A lost zero speed in the truncated Legendre system: a wrong attempt and its repair

Premises

Electrons stream along x at one speed v, without force or collisions: ∂f/∂t + vμ ∂f/∂x = 0, where μ is the direction cosine. Define the moments f_l = ∫ f P_l(μ) dμ over −1 ≤ μ ≤ 1, so that f₀ is the density. The Legendre recurrence

(2l+1) μP_l = l P_(l−1) + (l+1) P_(l+1)   (1)

gives

∂f_l/∂t + v ∂/∂x [l f_(l−1) + (l+1) f_(l+1)]/(2l+1) = 0.   (2)

Truncation at order L keeps l = 0, …, L and sets f_(L+1) = 0. A wave f_l = u_l g(x − λvt) has signal speed λv.

Take L = 2 and release an isotropic sheet on an unbounded axis: f₀ = Nδ(x), f₁ = f₂ = 0 at t = 0. How many electrons remain in the region |x| < W/2?

The wrong attempt

Inserting the wave in (2) gives

λu₀ = u₁,  λu₁ = (u₀ + 2u₂)/3,  λu₂ = 2u₁/5.

The first and third equations combine to

λu₂ = 2λu₀/5, hence u₂ = 2u₀/5.   (3, wrong)

The second then yields λ = ±a with a = √(3/5). By symmetry each wave carries half the sheet:

f₀ = (N/2)[δ(x − avt) + δ(x + avt)].   (4, wrong)

The region would be empty after t₁ = W/(2av).

The symptom

Two waves cannot represent arbitrary initial data for three moments. Here they force f₂ = 2f₀/5 at t = 0, although the sheet has f₂ = 0. The spreading is wrong too: free electrons sit at x = μvt with μ uniformly distributed, so ⟨x²⟩ = v²t²/3, whereas (4) gives 3v²t²/5.

The faulty line

Line (3) cancels λ and thereby discards the solution λ = 0, u = (1, 0, −1/2).

The mended derivation

For any L, inserting the wave in (2) reproduces recurrence (1) with λ in place of μ. With u₀ = 1, the equations l < L fix u_l = P_l(λ), and the last one requires

P_(L+1)(λ) = 0.

These L+1 zeros are real and simple, so the eigenvectors form a basis and the system is hyperbolic. Its signal speeds are v times the zeros of P_(L+1); for L = 1 they are ±v/√3. For even L the polynomial P_(L+1) is odd, so one speed is zero.

For L = 2, P₃ = λ(5λ² − 3)/2, and the eigenvectors are (1, ±a, 2/5) and (1, 0, −1/2). The condition f₁ = 0 gives the moving waves equal weights w. With w₀ the standing weight, the other initial conditions read

2w + w₀ = 1,  4w/5 − w₀/2 = 0.

Thus w = 5/18, w₀ = 4/9 and

f₀ = (5N/18)[δ(x − avt) + δ(x + avt)] + (4N/9) δ(x).   (5)

Now ⟨x²⟩ = (5/9)(3/5)v²t² = v²t²/3, as required.

Size of the error

Model a GaN drift region under the premises above, with W = 100 nm, N = 10¹² cm⁻² and kinetic energy E = 0.05 eV. A parabolic band of assumed mass m = 0.2 electron masses gives v = √(2E/m) = 2.97 × 10⁵ m/s and t₁ = 0.218 ps.

After t₁, (4) leaves no electrons in this model region, while (5) leaves 4.44 × 10¹¹ cm⁻². Through each face, (4) sends 5.00 × 10¹¹ cm⁻² instead of 2.78 × 10¹¹ cm⁻², overstating the L = 2 result by 80 %.

Without truncation, the electrons with |μ| < W/(2vt) remain, a fraction W/(2vt) for vt > W/2. At t = 1 ps this is 16.9 %, against 44.4 % from (5). The untruncated fraction decays to zero, so the permanently standing 4/9 is an artefact of the truncation, which a correct solution of the L = 2 system must nevertheless contain.

The time t after release is varied in the plot, which shows the fraction of electrons left in the region for W = 100 nm and v = 2.97 × 10⁵ m/s. At t₁ = 0.218 ps the wrong solution (4) drops to zero and the mended solution (5) to 4/9, whereas the untruncated fraction falls as 1/t from t = 0.169 ps onward. It passes below 4/9 at t = 0.379 ps, after which (5) keeps too many electrons in the region.

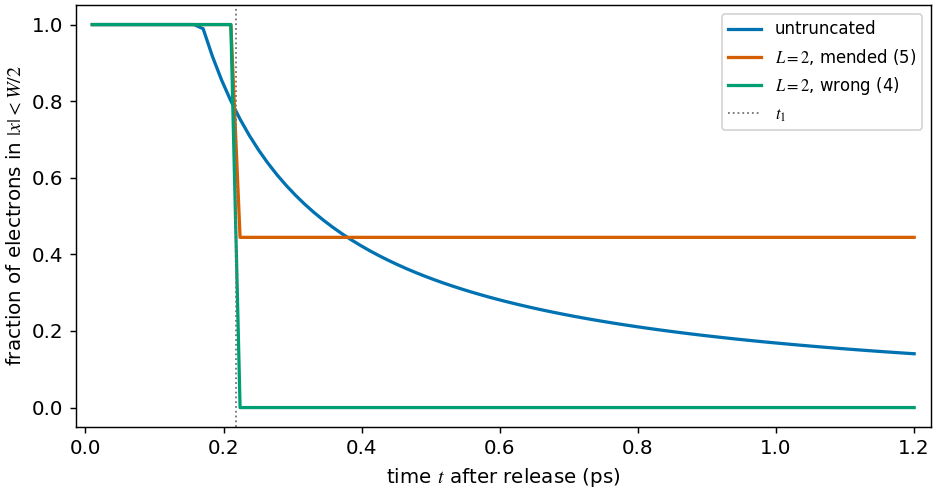

